# Why the exchange-correlation kernel is causal, and how to carry it to imaginary frequency

The exchange-correlation kernel $f_{xc}$ links a small density change to the exchange-correlation potential it produces. This guide shows that the kernel is analytic in the upper half of the complex frequency plane, derives its Kramers-Kronig relations, and uses them on the imaginary axis. At each **Pause**, cover the text below and predict the next step.

**Conventions.** Time dependence is $e^{-i\omega t}$, complex frequency is $z=x+iy$, and real frequencies are approached from above. The system is at zero temperature in a nondegenerate ground state, without magnetic field, so its wavefunctions can be chosen real. The same holds for the Kohn-Sham system. SI units are used, and $P$ marks a principal value.

In a finite set of real basis functions the response matrix is
$$\chi(z)=\sum_n\frac{2\Omega_n}{\hbar}\,\frac{d_n d_n^{T}}{z^2-\Omega_n^2},\qquad \Omega_n>0,$$
where $\hbar\Omega_n$ is an excitation energy and the real vector $d_n$ holds the matrix elements of the density. The Kohn-Sham response $\chi_s$ has the same form with its own $\Omega_n$ and $d_n$. The sums are taken to converge uniformly on each closed bounded region of the upper half-plane.

A constant potential leaves the density unchanged, so it is removed from the basis. The premise on the remaining basis is that the vectors $d_n$ span it, for $\chi$ and for $\chi_s$.

With the Coulomb matrix $v$, the Dyson equation $\chi^{-1}=\chi_s^{-1}-v-f_{xc}$ defines the kernel:
$$f_{xc}(z)=\chi_s^{-1}(z)-\chi^{-1}(z)-v .$$

## Problem 1. Can the response vanish above the real axis?

Show that $\chi(z)$ has no zero eigenvalue for $y>0$.

**Pause.** A zero eigenvalue means $\chi c=0$ for some vector $c\neq0$. Which single number built from $c$ and $\chi$ would then vanish too?

### Solution

The number is $c^\dagger\chi c$. Inserting the sum gives
$$c^\dagger\chi(z)c=\sum_n\frac{p_n}{z^2-\Omega_n^2},\qquad p_n=\frac{2\Omega_n}{\hbar}\,|d_n^{T}c|^2\ge0 .$$
Since the $d_n$ span the space, at least one $p_n$ is positive. There are two cases.

*Off the imaginary axis*, $x\neq0$. The imaginary part of each fraction is
$$\operatorname{Im}\frac{1}{z^2-\Omega_n^2}=-\frac{2xy}{(\Omega_n^2-x^2+y^2)^2+4x^2y^2}.$$
For $y>0$ its sign is opposite to that of $x$, for every $n$. The terms cannot cancel, so $\operatorname{Im}c^\dagger\chi c\neq0$.

*On the imaginary axis*, $x=0$. Each fraction equals $-1/(y^2+\Omega_n^2)$, which is negative. Hence $c^\dagger\chi c<0$.

In both cases $c^\dagger\chi c\neq0$, so $\chi c\neq0$. The argument used the form of the sum and the spanning premise, so it covers $\chi_s$ as well.

## Problem 2. From the responses to the kernel

Show that $f_{xc}(z)$ is analytic for $y>0$. Then test whether the proof extends to the real axis, using a one-component response with two transitions and positive weights $w_1,w_2$:
$$\chi(z)=\frac{w_1}{z^2-\Omega_1^2}+\frac{w_2}{z^2-\Omega_2^2}.$$

**Pause.** The inverse of a matrix is its adjugate divided by its determinant. Where can this quotient fail to be analytic?

### Solution

The poles of each term of $\chi$ lie at $z=\pm\Omega_n$, on the real axis. With uniform convergence, the elements of $\chi$ are analytic for $y>0$, and so are its adjugate and determinant. The quotient can fail where the determinant vanishes, which means a zero eigenvalue. Problem 1 excludes this for $y>0$. Therefore $\chi^{-1}$ and $\chi_s^{-1}$ are analytic there. The matrix $v$ does not depend on $z$, so $f_{xc}$ is analytic too.

For the two-transition response, $\chi=0$ requires $w_1(z^2-\Omega_2^2)+w_2(z^2-\Omega_1^2)=0$, hence
$$z_0^2=\frac{w_1\Omega_2^2+w_2\Omega_1^2}{w_1+w_2}.$$
This is a weighted mean of $\Omega_1^2$ and $\Omega_2^2$. For $\Omega_1\neq\Omega_2$ the zero lies on the real axis between the two transitions, where $\chi^{-1}$ has a pole. Analyticity for $y>0$ therefore does not imply a smooth kernel on the real axis. Smoothness there must be a separate premise below.

## Problem 3. What survives at high frequency?

Take a uniform electron gas of density $n$ and electron mass $m$. For each wavevector $q\neq0$, translation and reflection symmetry reduce the matrices to numbers:
$$\chi(z)=\sum_n\frac{w_n}{z^2-\Omega_n^2},\qquad M_1=\sum_n w_n,\qquad M_3=\sum_n w_n\Omega_n^2 ,$$
with $w_n\ge0$. In an infinite volume the sums become integrals. Let $M_3$ and its Kohn-Sham counterpart $M_3^s$ be finite. Find the limit of $f_{xc}(iu)$ for $u\to\infty$.

**Pause.** Both inverse responses grow like $u^2$. Which law makes the growing parts cancel?

### Solution

For each term,
$$\frac{1}{z^2-\Omega_n^2}=\frac1{z^2}+\frac{\Omega_n^2}{z^4}\,\frac{z^2}{z^2-\Omega_n^2}.$$
At $z=iu$ the last factor is $u^2/(u^2+\Omega_n^2)$. It lies between 0 and 1 and tends to 1. Since $M_3$ is finite, the limit may be taken under the sum:
$$\chi=\frac{M_1}{z^2}+\frac{M_3+o(1)}{z^4},\qquad \frac1\chi=\frac{z^2}{M_1}-\frac{M_3}{M_1^2}+o(1).$$
The f-sum rule gives $M_1=nq^2/m$ for both systems, because they share density and mass. The terms in $z^2$ cancel in the difference, leaving
$$f_{xc}(\infty)=\frac{M_3-M_3^s}{M_1^2}-v(q),\qquad v(q)=\frac{e^2}{\varepsilon_0q^2}.$$
The kernel thus tends to a finite real constant, which must be subtracted before a contour is closed at infinity.

## Problem 4. The Kramers-Kronig relations

From here on, two premises are added for the gas at fixed $q$: $f_{xc}$ is smooth up to and on the real axis, and it tends to $f_{xc}(\infty)$ uniformly in the closed upper half-plane. Derive the relation that gives $\operatorname{Re}f_{xc}$ from $\operatorname{Im}f_{xc}$, and show that the kernel is causal.

**Pause.** Set $g(z)=f_{xc}(z)-f_{xc}(\infty)$. What is the integral of $g(z)/(z-\omega)$ around a contour that runs along the real axis, steps over $\omega$ from above, and closes through a large upper semicircle?

### Solution

It is zero, since the contour encloses no singularity. On the arc of radius $R>|\omega|$ the integral is at most $\pi R\max|g|/(R-|\omega|)$, which tends to zero. The small semicircle above $\omega$ runs clockwise and contributes $-i\pi g(\omega)$. Hence
$$P\!\int_{-\infty}^{\infty}\frac{g(\omega')}{\omega'-\omega}\,d\omega'=i\pi g(\omega).$$
The imaginary part of this equation reads
$$\operatorname{Re}g(\omega)=\frac1\pi P\!\int_{-\infty}^{\infty}\frac{\operatorname{Im}g(\omega')}{\omega'-\omega}\,d\omega' .$$

**Pause.** The integral still contains negative frequencies. Which symmetry folds them onto positive ones?

The response depends on $z^2$ with real coefficients, and $(-z^*)^2=(z^2)^*$. So $\chi(-z^*)=\chi(z)^*$, and the same holds for $\chi_s$ and $f_{xc}$. On the real axis $\operatorname{Im}f_{xc}$ is therefore odd. Folding the integral gives
$$\frac{1}{\omega'-\omega}+\frac{1}{\omega'+\omega}=\frac{2\omega'}{\omega'^2-\omega^2},$$
and, since $f_{xc}(\infty)$ is real,
$$\boxed{\operatorname{Re}f_{xc}(\omega)=f_{xc}(\infty)+\frac2\pi P\!\int_0^\infty\frac{\omega'\operatorname{Im}f_{xc}(\omega')}{\omega'^2-\omega^2}\,d\omega'}$$
At $\omega=0$ an odd smooth function vanishes, so $\operatorname{Im}f_{xc}(\omega')/\omega'$ stays finite and
$$\boxed{f_{xc}(0)-f_{xc}(\infty)=\frac2\pi\int_0^\infty\frac{\operatorname{Im}f_{xc}(\omega')}{\omega'}\,d\omega'}$$

For causality, write the kernel in time as
$$f_{xc}(t)=f_{xc}(\infty)\,\delta(t)+\int_{-\infty}^{\infty}\frac{d\omega}{2\pi}\,e^{-i\omega t}g(\omega).$$
For $t<0$ the factor $|e^{-izt}|=e^{yt}$ decays in the upper half-plane. By Jordan's lemma the contour closes there, and the integral is zero. The potential at one time thus depends on the density at that time and earlier.

## Problem 5. Stepping onto the imaginary axis

Express $f_{xc}(iu)$ for $u>0$ through $\operatorname{Im}f_{xc}$ on the real axis.

**Pause.** Will a principal value be needed?

### Solution

No: the point $iu$ lies inside the contour, away from the path. Cauchy's formula for $iu$, and Cauchy's theorem for the outside point $-iu$, give
$$g(iu)=\frac1{2\pi i}\int_{-\infty}^{\infty}\frac{g(\omega')}{\omega'-iu}\,d\omega',\qquad 0=\frac1{2\pi i}\int_{-\infty}^{\infty}\frac{g(\omega')}{\omega'+iu}\,d\omega' ,$$
with symmetric limits at infinity. Adding them produces the odd factor $2\omega'/(\omega'^2+u^2)$, which selects the odd part $i\operatorname{Im}g$:
$$\boxed{f_{xc}(iu)=f_{xc}(\infty)+\frac2\pi\int_0^\infty\frac{\omega'\operatorname{Im}f_{xc}(\omega')}{\omega'^2+u^2}\,d\omega'}$$
Subtracting them selects the even part instead:
$$f_{xc}(iu)=f_{xc}(\infty)+\frac{2u}\pi\int_0^\infty\frac{\operatorname{Re}f_{xc}(\omega')-f_{xc}(\infty)}{\omega'^2+u^2}\,d\omega' .$$
Both right-hand sides are real.

**Pause.** Suppose $\operatorname{Im}f_{xc}(\omega)<0$ for every $\omega>0$. Does $f_{xc}(iu)$ rise or fall with $u$?

It rises. Increasing $u$ reduces the positive weight $\omega'/(\omega'^2+u^2)$ at each $\omega'>0$, so the negative integral moves toward zero. The kernel climbs from $f_{xc}(0)$ to $f_{xc}(\infty)$.

## Problem 6. A kernel with one relaxation time

Write $f_0=f_{xc}(0)$ and $f_\infty=f_{xc}(\infty)$, and consider the model
$$f_{xc}(\omega)=f_\infty+\frac{f_0-f_\infty}{1-i\omega\tau},\qquad \tau>0 .$$
Check both Kramers-Kronig relations and find the kernel at $iu$.

**Pause.** Where is the pole of this model?

### Solution

The pole is at $z=-i/\tau$, in the lower half-plane. The model is therefore analytic above the real axis, and its parts are
$$\operatorname{Re}f_{xc}=f_\infty+\frac{f_0-f_\infty}{1+\omega^2\tau^2},\qquad \operatorname{Im}f_{xc}=(f_0-f_\infty)\frac{\omega\tau}{1+\omega^2\tau^2}.$$
Put $a=\omega\tau$ and $b=\omega'\tau$. For $a>0$ one has $P\int_0^\infty db/(b^2-a^2)=0$, so a constant may be subtracted in the numerator:
$$\frac2\pi P\!\int_0^\infty\!\frac{b^2}{1+b^2}\frac{db}{b^2-a^2}
=\frac2\pi\int_0^\infty\!\frac{db}{(1+a^2)(1+b^2)}=\frac1{1+a^2}.$$
Multiplied by $f_0-f_\infty$, this is the real part minus $f_\infty$. At $a=0$ the integrand is $1/(1+b^2)$ from the start, and the result is 1, as the static relation requires.

On the imaginary axis put $s=u\tau$. For $s\neq1$ partial fractions give
$$\frac2\pi\int_0^\infty\frac{b^2\,db}{(1+b^2)(b^2+s^2)}=\frac{1-s}{1-s^2}=\frac1{1+s},$$
and continuity in $s$ covers $s=1$. Hence
$$f_{xc}(iu)=f_\infty+\frac{f_0-f_\infty}{1+u\tau},\qquad u>0 .$$
This equals the model with $\omega$ replaced by $iu$.

In time the model reads
$$f_{xc}(t)=f_\infty\delta(t)+(f_0-f_\infty)\,\frac{e^{-t/\tau}}{\tau}\,\Theta(t),$$
where $\Theta$ is the step function. Its transform returns the factor $1/(1-i\omega\tau)$.

**Pause.** May $u$ be made negative in the integral of Problem 5 to reach the lower half-plane?

No. That integral contains $u^2$, so it returns the value at $i|u|$. The continued model has instead the factor $1/(1+u\tau)$, with a pole at $u=-1/\tau$. The dispersion integral represents the kernel on the side where analyticity was proved.

## Problem 7. Imaginary frequencies for a metal line

Treat the conduction electrons of a model metal line as a spin-unpolarized uniform gas with an assumed density parameter $r_s=$ 2.5, where $n=3/(4\pi r_s^3a_0^3)$ and $a_0$ is the Bohr radius. Use the kernel of Problem 6, assumed independent of $q$, with these further assumptions:

- $f_0$ is the second density derivative of the Dirac exchange energy per volume;
- $f_\infty/f_0=$ 0.6;
- $\hbar/\tau=$ 10 eV.

Find the kernel at $iu$ with $u$ equal to the plasma frequency $\omega_p=\sqrt{ne^2/(\varepsilon_0m)}$. Then find the change in $v+f_{xc}$ at $q=$ 5 nm$^{-1}$ when $f_0$ replaces $f_{xc}(i\omega_p)$.

**Pause.** Which is nearer to $f_\infty$ at the plasma frequency: the kernel at $i\omega_p$, or its real part at $\omega_p$?

### Solution

*Density and plasma energy.* The density is $n=$ 103 nm$^{-3}$, and $\hbar\omega_p=$ 11.9 eV.

*Static value.* The Dirac exchange energy per volume is
$$e_x(n)=-\frac34\left(\frac3\pi\right)^{1/3}\frac{e^2}{4\pi\varepsilon_0}\,n^{4/3}.$$
Two derivatives bring down the factor $\frac43\cdot\frac13=\frac49$:
$$f_0=-\frac13\left(\frac3\pi\right)^{1/3}\frac{e^2}{4\pi\varepsilon_0}\,n^{-2/3}.$$
This gives $f_0=$ −0.0215 eV nm$^3$ and $f_\infty=$ −0.0129 eV nm$^3$. Since $f_0<f_\infty$, the model has $\operatorname{Im}f_{xc}<0$ for $\omega>0$, and $f_{xc}(iu)$ must rise with $u$.

*Continuation.* With $\omega_p\tau=$ 1.19, the formulas of Problem 6 give the following values.

| frequency $u$ | $\hbar u$ (eV) | $f_{xc}(iu)$ (eV nm$^3$) | $\operatorname{Re}f_{xc}(\omega=u)$ (eV nm$^3$) |
|---|---|---|---|
| $0$ | 0 | −0.0215 | −0.0215 |
| $\omega_p/2$ | 5.96 | −0.0183 | −0.0192 |
| $\omega_p$ | 11.9 | −0.0168 | −0.0164 |
| $2\omega_p$ | 23.8 | −0.0154 | −0.0142 |
| $\infty$ | $\infty$ | −0.0129 | −0.0129 |

The prediction follows from comparing $1/(1+u\tau)$ with $1/(1+u^2\tau^2)$. They are equal at $u\tau=1$. Above this point the real-axis value is nearer to $f_\infty$; below it, for $u>0$, the imaginary-axis value is nearer. Here $\omega_p\tau>1$ and $\omega_p\tau/2<1$, so the order changes between the second and third rows.

Frequency $u$, given as the energy $\hbar u$, is varied in the plot of $f_{xc}(iu)$ and $\operatorname{Re}f_{xc}(\omega=u)$, with $r_s=$ 2.5, $f_\infty/f_0=$ 0.6 and $\hbar/\tau=$ 10 eV held fixed. Both curves rise from $f_0$ toward $f_\infty$, and they cross at $\hbar u=\hbar/\tau$, just below the plasma energy. The imaginary-axis curve leaves $f_0$ with a finite slope, while the real-axis curve starts flat.

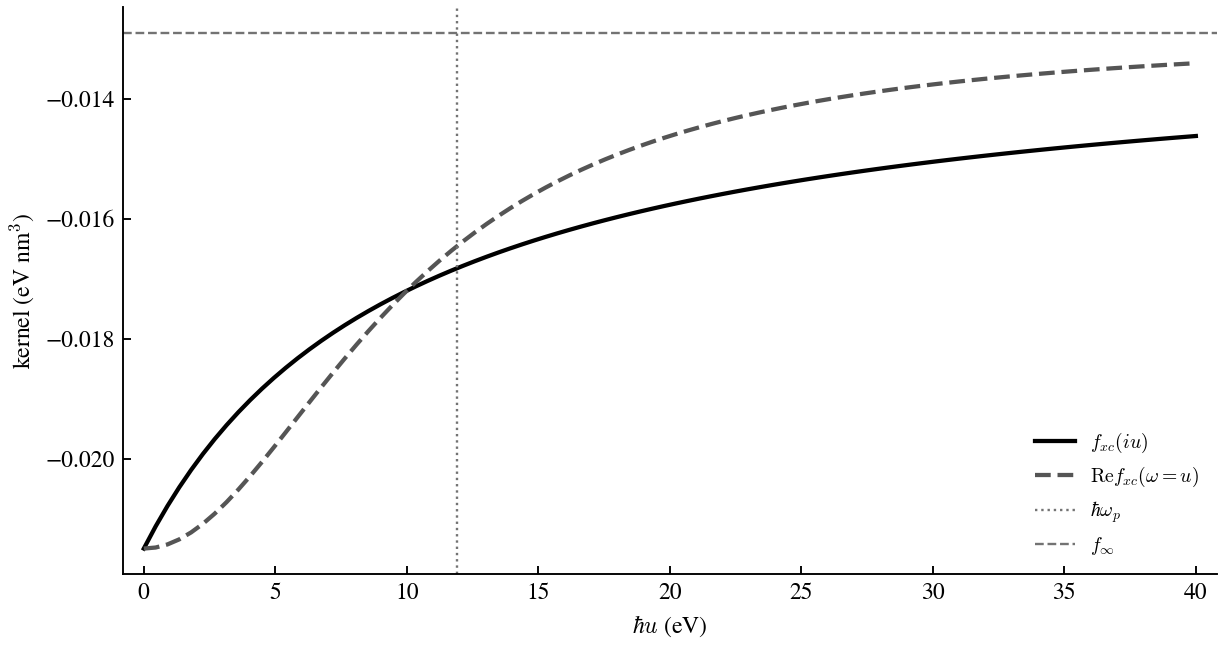

*Effect in the Dyson equation.* At the chosen wavevector $v(q)=$ 0.724 eV nm$^3$, and
$$v(q)+f_{xc}(i\omega_p)=\text{0.707}\ \text{eV nm}^3 .$$
Using $f_0$ in place of $f_{xc}(i\omega_p)$ lowers this sum by 0.661 percent. The kernel itself changes more strongly: $f_{xc}(i\omega_p)/f_0=$ 0.782. These numbers belong to the model with its assumed $r_s$, $f_0$, $f_\infty$ and $\tau$.